MOMENT INEQUALITIES FOR THE DENSITY RESPONSE: SOLUTION KEY

Problem

(a) For a uniform electron system at T = 0, derive an upper bound on the lowest density excitation frequency and a lower bound on the static density response, both in terms of the static structure factor S(q).
(b) Derive the corresponding lower bound on the dipole polarizability of a finite system.
(c) Evaluate the bounds of part (a) for jellium at rs = 4 and q = k_F.

Premises and conventions

N electrons of mass m and charge −e have the Hamiltonian H = Σ_j p_j²/2m + W. Here W is a real, spin-independent function of the positions. The ground state |0⟩ is nondegenerate. The excited states |s⟩ have energies E_0 + ħω_s with ω_s > 0, and sums over s run over excited states, with an integral over any continuum.

For part (a) the system fills a periodic box of volume V, has density n = N/V, and H commutes with the total momentum. The wavevector q ≠ 0 is one allowed by the box. Define

ρ_q = Σ_j exp(−iq·r_j), ρ_−q = ρ_q†,
S(q,ω) = (1/N) Σ_s |⟨s|ρ_q|0⟩|² δ(ω − ω_s),
M_k = ∫₀^∞ ω^k S(q,ω) dω = (1/N) Σ_s ω_s^k |⟨s|ρ_q|0⟩|².

The moments M_−1, M_0 and M_1 are taken to be finite, with M_0 > 0.

Two symmetries are needed.

Momentum: ρ_q changes the total momentum by −ħq. The nondegenerate ground state is a momentum eigenstate, so ⟨0|ρ_q|0⟩ = 0.

Reality: H is real, so complex conjugation maps each energy level onto itself and leaves |0⟩ unchanged up to a phase. It also turns ρ_q into ρ_−q. Hence the sum of |⟨s|ρ_q|0⟩|² over the states of one level equals the same sum with ρ_−q.

Solution to (a)

Step 1. Inequality between moments.

Write g_s = |⟨s|ρ_q|0⟩|²/N ≥ 0. Expanding the square on the right-hand side proves

M_(k−1) M_(k+1) − M_k² = ½ Σ_s Σ_t g_s g_t (ω_s ω_t)^(k−1) (ω_s − ω_t)².

Every term on the right is nonnegative. Therefore, whenever the three moments are finite,

M_k² ≤ M_(k−1) M_(k+1).

For k = 0 this reads M_0² ≤ M_−1 M_1.

Step 2. Zeroth moment.

Completeness of the states and ⟨0|ρ_q|0⟩ = 0 give

M_0 = (1/N) ⟨0|ρ_q†ρ_q|0⟩ = S(q),

which is the definition of the static structure factor used here.

Step 3. First moment.

Let f and g be functions of one electron's position, and let φ be any smooth wavefunction. Then

[p²/2m, f]φ = −(ħ²/2m)(φ∇²f + 2∇f·∇φ).

In the commutator of g with this operator the term in ∇²f cancels, which leaves

[g, [p²/2m, f]]φ = (ħ²/m)(∇f·∇g)φ.

Take f = exp(iq·r) and g = exp(−iq·r), for which ∇f·∇g = q². Functions of position commute with W, and terms that pair different electrons vanish. Summing over electrons,

[ρ_q, [H, ρ_q†]] = Nħ²q²/m.

Writing out the double commutator and inserting the eigenstates gives its ground-state expectation value as

Σ_s ħω_s (|⟨s|ρ_q†|0⟩|² + |⟨s|ρ_q|0⟩|²) = 2NħM_1,

where the reality symmetry makes the two sums equal. Comparison yields the f-sum rule

M_1 = ħq²/(2m).

Step 4. Inverse first moment.

Give each electron the static potential energy 2λ cos(q·r). The perturbation is λ(ρ_q + ρ_q†). The static response function χ(q,0) is defined by the induced density, to first order in λ,

δn(r) = χ(q,0) 2λ cos(q·r), so that δ⟨ρ_q⟩ = Vχ(q,0)λ.

First-order perturbation theory for the state gives

δ⟨ρ_q⟩ = −λ Σ_s [⟨0|ρ_q|s⟩⟨s|ρ_q + ρ_q†|0⟩ + ⟨0|ρ_q + ρ_q†|s⟩⟨s|ρ_q|0⟩]/(ħω_s).

Choose the |s⟩ as momentum eigenstates. The products ⟨0|ρ_q|s⟩⟨s|ρ_q|0⟩ then vanish, because two factors ρ_q change the momentum by −2ħq. The remaining terms are |⟨s|ρ_q†|0⟩|² + |⟨s|ρ_q|0⟩|², and their sums are equal by reality. Thus

χ(q,0) = −(2n/ħ) M_−1.

Step 5. Bounds on the frequency.

Let ω_min be the lowest ω_s with g_s > 0. The ratio

M_1/M_−1 = Σ_s (g_s/ω_s) ω_s² / Σ_s (g_s/ω_s)

is an average of ω_s² with nonnegative weights, so it is at least ω_min². Step 1 gives 1/M_−1 ≤ M_1/M_0², hence M_1/M_−1 ≤ (M_1/M_0)². Taking square roots,

ω_min ≤ √(M_1/M_−1) ≤ M_1/M_0 = ħq²/[2mS(q)] ≡ ω_FB(q).

The outer inequality is the Feynman–Bijl bound.

Step 6. Bound on the static response.

Insert M_−1 ≥ M_0²/M_1 into Step 4:

|χ(q,0)| ≥ (2n/ħ) S(q)² · 2m/(ħq²) = 4nmS(q)²/(ħ²q²).

This is the Onsager–Price bound. If the moments converge as N and V grow at fixed n, the inequalities between them hold in that limit too, since weak inequalities survive limits.

The plot below compares the bound with the exact static response (the Lindhard function) for free electrons, W = 0, with an unpolarized filled Fermi sphere in this limit; the bound uses their own S(q), and k_F = (3π²n)^(1/3). In the scaled units shown, the curves are the same for every density. The bound stays below the exact response, with a clear gap at small q, and the two curves draw together at large q.

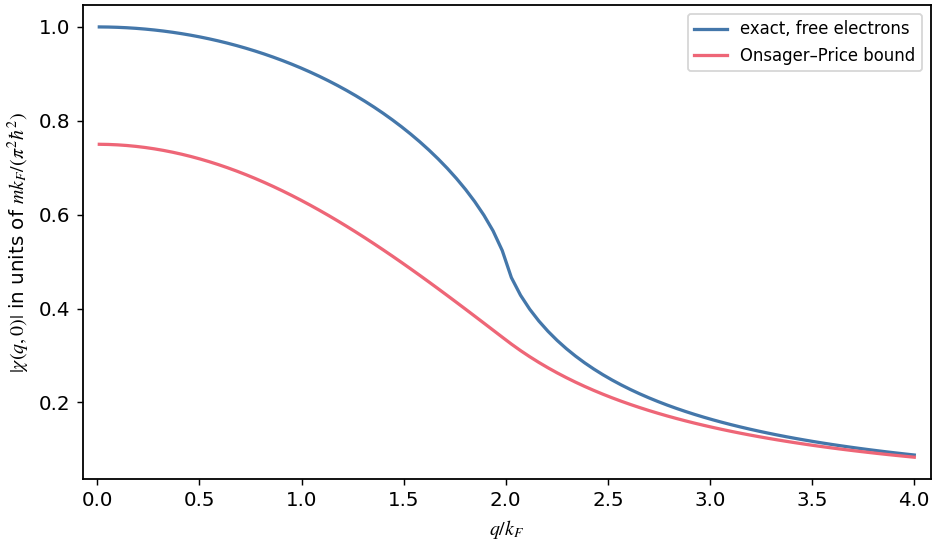

Solution to (b)

Now let the N electrons be bound in a finite system with fixed nuclei. Set Z = Σ_j z_j, choose the origin so that ⟨0|Z|0⟩ = 0, and define D_k = Σ_s ω_s^k |⟨s|Z|0⟩|², with D_−1, D_0 and D_1 finite. The argument of Step 1 needs only nonnegative weights, so D_0² ≤ D_−1 D_1.

Completeness gives D_0 = ⟨Z²⟩.

The double commutator of Step 3 with f = g = z gives [Z, [H, Z]] = Nħ²/m. Its expectation value is 2ħD_1, so D_1 = Nħ/(2m).

A static field 𝓔 along z adds e𝓔Z to H. First-order perturbation theory gives δ⟨Z⟩ = −(2e𝓔/ħ)D_−1. The induced dipole moment −eδ⟨Z⟩ equals α𝓔, hence α = (2e²/ħ)D_−1. Therefore

α ≥ (2e²/ħ) D_0²/D_1 = 4me²⟨Z²⟩²/(ħ²N).

In atomic units (ħ = m = e = 1) this is the Kirkwood–Vinti bound

α ≥ 4⟨(Σ_j z_j)²⟩²/N.

Solution to (c)

Jellium serves here as a model of the conduction electrons in a metal line: W contains the Coulomb repulsion and a uniform neutralizing background. The density parameter rs is defined by n = 3/[4π(rs a₀)³], with a₀ the Bohr radius, and k_F = (3π²n)^(1/3). For rs = 4,

n = 25.2 nm⁻³, k_F = 9.07 nm⁻¹.

The structure factor is the input that a Monte Carlo calculation of the ground state would supply. In its place the value S(k_F) = 0.4 is assumed.

Frequency bound at q = k_F:

ħω_FB = ħ²k_F²/[2mS(k_F)] = 7.83 eV.

The density excitation spectrum at this wavevector therefore begins at or below 7.83 eV.

Response bound at q = k_F:

|χ(k_F,0)| ≥ 4nmS(k_F)²/(ħ²k_F²) = 2.57 eV⁻¹ nm⁻³.

The second bound limits the screening from below. In SI units, a static external charge density ρ_ext cos(q·r) has the potential ρ_ext cos(q·r)/(ε₀q²), and an electron in it has −e times this potential as its energy. The induced charge density is −e times the induced electron density, which gives −[e²|χ(q,0)|/(ε₀q²)] ρ_ext cos(q·r). With the plasma frequency ω_p = √(ne²/(ε₀m)), the response bound becomes

e²|χ(q,0)|/(ε₀q²) ≥ [ω_p/ω_FB(q)]².

Here ħω_p = 5.89 eV, and the right-hand side is 0.566. For the assumed S(k_F), the electrons of the model thus respond to an external charge of wavevector k_F with an induced charge of opposite sign whose amplitude is at least 0.566 times the external one.